# Collision memory and the coherence time of the Hg 546 nm line

The assumption I examine is that the collisions broadening a line perturb the emitter's frequency without memory. I first locate it in the derivation of the coherence time, then give the perturbation a finite memory time $t_b$.

## The result with the assumption

Let $E(t)$ be the analytic signal of a stationary field, with components varying as $e^{-2\pi i\nu t}$, and let $g_1(\tau)=\langle E^*(t)E(t+\tau)\rangle/\langle|E|^2\rangle$. For a record of length $W$, stationarity reduces a double time integral to a single one:

$$\frac{\big\langle\big|\int_0^W E\,e^{2\pi i\nu t}dt\big|^2\big\rangle}{W\langle|E|^2\rangle}=\int_{-W}^{W}\Big(1-\frac{|\tau|}{W}\Big)g_1(\tau)\,e^{2\pi i\nu\tau}d\tau .$$

For absolutely integrable $g_1$, the limit $W\to\infty$ gives the spectrum $s(\nu)$ of unit area and the Wiener–Khinchin theorem:

$$s(\nu)=\int g_1(\tau)\,e^{2\pi i\nu\tau}d\tau,\qquad g_1(\tau)=\int s(\nu)\,e^{-2\pi i\nu\tau}d\nu .$$

I define $\tau_c=\int_{-\infty}^{\infty}|g_1|^2d\tau$, which equals $\int s^2d\nu$ by Parseval's theorem. I take a line of centre $\nu_0$ and full width at half maximum $\Delta\nu\ll\nu_0$, and let the detuning run over the whole real axis.

- A Lorentzian has $|g_1|=e^{-\pi\Delta\nu|\tau|}$, so $\tau_c\Delta\nu=1/\pi$ = 0.318.
- A Gaussian has $|g_1|=e^{-(\pi\Delta\nu\tau)^2/(4\ln2)}$, so $\tau_c\Delta\nu=\sqrt{2\ln2/\pi}$ = 0.664.

## Where the assumption enters

My model lamp is an optically thin gas of identical, independent emitters with constant amplitudes, random initial phases, and no Doppler or radiative broadening. Cross terms average to zero, so $g_1$ is that of one emitter. Perturbers shift its angular frequency by $x(t)$, which I take to be a stationary Gaussian process with covariance $C(u)=\langle x(t)x(t+u)\rangle$. The mean shift is absorbed in $\nu_0$.

The accumulated phase $\varphi=\int_0^\tau x\,dt$ is then Gaussian, and

$$g_1=e^{-2\pi i\nu_0\tau}e^{-\Phi},\qquad \Phi=\tfrac12\langle\varphi^2\rangle=\int_0^{|\tau|}(|\tau|-u)\,C(u)\,du .$$

The assumption enters in this integral. Zero memory means that $C$ is concentrated at $u=0$, with $\gamma=\int_0^\infty C\,du$ fixed. Then $\Phi=\gamma|\tau|$, and the line is Lorentzian with $\Delta\nu=\gamma/\pi$.

## Dropping it

I choose $C(u)=(\gamma/t_b)e^{-|u|/t_b}$, which keeps the same $\gamma$. The field remains stationary, so the theorem still applies, now with

$$\Phi=\gamma\left[|\tau|-t_b\left(1-e^{-|\tau|/t_b}\right)\right].$$

The limit $t_b\to0$ restores the Lorentzian. The limit $t_b\to\infty$ at fixed $C(0)$ gives $\Phi=C(0)\tau^2/2$, the Gaussian line. Between them I use the parameter $\epsilon=\gamma t_b$ and expand $\exp(-\epsilon e^{-|\tau|/t_b})$ in its power series:

$$|g_1|=e^{\epsilon}\sum_{n=0}^\infty\frac{(-\epsilon)^n}{n!}\,e^{-a_n\gamma|\tau|},\qquad a_n=1+\frac n\epsilon .$$

**Width.** Each term transforms to a Lorentzian. With $w=2\pi(\nu-\nu_0)/\gamma$,

$$s=\frac{2e^{\epsilon}}{\gamma}\sum_{n=0}^\infty\frac{(-\epsilon)^n}{n!}\,\frac{a_n}{a_n^2+w^2}.\tag{1}$$

For small $\epsilon$ and $w$ of order one, the sum is $1/(1+w^2)-\epsilon^2+O(\epsilon^3)$. To this order the half maximum lies at $1/(1+w^2)=(1+\epsilon^2)/2$, so

$$\Delta\nu=\frac{\gamma}{\pi}\left[1-\epsilon^2+O(\epsilon^3)\right].$$

The width has no first-order correction.

**Coherence time.** I expand $|g_1|^2=e^{-2\Phi}$ in the same way and integrate term by term:

$$\gamma\tau_c=e^{2\epsilon}\sum_{n=0}^\infty\frac{(-2\epsilon)^n}{n!}\,\frac{2\epsilon}{2\epsilon+n}=1+2\epsilon-2\epsilon^2+O(\epsilon^3).\tag{2}$$

Multiplying by the width gives $\pi\Delta\nu\,\tau_c=1+2\epsilon-3\epsilon^2+O(\epsilon^3)$. To eliminate $\gamma$ I introduce $p=\pi\Delta\nu\,t_b=\epsilon+O(\epsilon^3)$, and obtain

$$\boxed{\tau_c=\frac{1}{\pi\Delta\nu}+2t_b-3p\,t_b+O(p^2t_b)}\tag{3}$$

The first correction adds twice the memory time, whatever the width, provided $p\ll1$.

Equation (1) shows why $\tau_c$ changes before the width does. The $n=0$ Lorentzian has area $e^\epsilon\approx1+\epsilon$. The $n=1$ term removes the excess area, but spreads that removal over a range about $1/\epsilon$ times wider. To first order the core therefore keeps its shape and rises by the factor $1+\epsilon$, and $\int s^2d\nu$ rises by $1+2\epsilon$.

## Size for the model lamp

I take the wavelength $\lambda$ = 546 nm and the mercury mass $m$ = 200.6 amu as given. I assume a gas temperature $T$ = 6000 K, an interaction range $d$ = 0.5 nm and a line width $\Delta\lambda$ = 0.1 nm. I also assume $t_b=d/\bar v$, where $\bar v=\sqrt{16k_BT/(\pi m)}$ is the mean relative speed of two such atoms in a Maxwellian gas. The numbers that follow belong to this model.

These inputs give $\bar v$ = 1.13 km/s, $t_b$ = 0.444 ps and $\Delta\nu=c\,\Delta\lambda/\lambda^2$ = 101 GHz, so $p$ = 0.140. The three terms of (3) are 3.17 ps, 0.889 ps and −0.187 ps.

To go beyond the expansion, I solve the half-maximum condition of (1) numerically for $\epsilon$ at the assumed width and insert the root in (2). I repeat this for two other assumed widths at the same $t_b$.

| $\Delta\lambda$ (nm) | $\epsilon$ | $1/(\pi\Delta\nu)$ (ps) | $\tau_c$ from (2) (ps) | First-order increase $2p$ (%) | Full increase (%) |
|---|---|---|---|---|---|
| 0.03 | 0.0422 | 10.6 | 11.4 | 8.4 | 7.9 |
| 0.1 | 0.143 | 3.17 | 3.90 | 28.1 | 23.2 |
| 0.3 | 0.470 | 1.06 | 1.59 | 84.2 | 50.9 |

In all three rows the first-order term overestimates the increase, and the gap grows with the width. At 0.1 nm I find $\tau_c\Delta\nu$ = 0.392, between the Lorentzian and Gaussian values. If I inferred this line's width from its coherence time through $\Delta\nu=1/(\pi\tau_c)$, the answer would be 19% too small.

The plot below shows $\tau_c\Delta\nu$ against the assumed width at fixed $t_b$ = 0.444 ps, comparing the full result from (1) and (2) with the first-order form $(1+2p)/\pi$ and the second-order form $(1+2p-3p^2)/\pi$. The full result rises from the Lorentzian value $1/\pi$ and lies between the two approximations, remaining well below the Gaussian value 0.664 over this range. The second-order form follows it closely up to about 0.1 nm, but turns over at $p=1/3$ while the full result keeps rising.

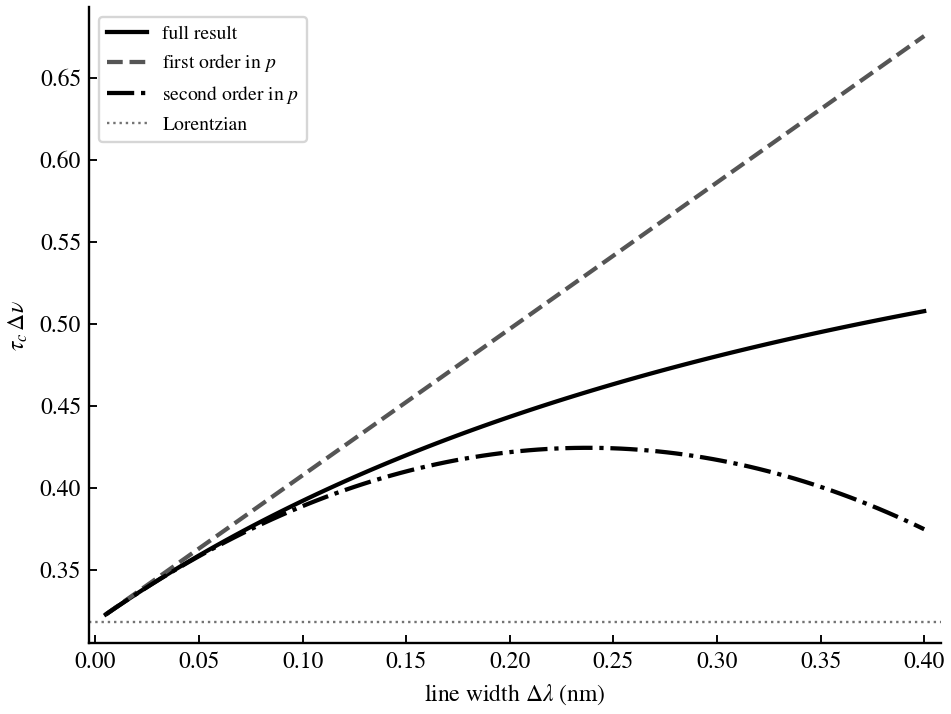

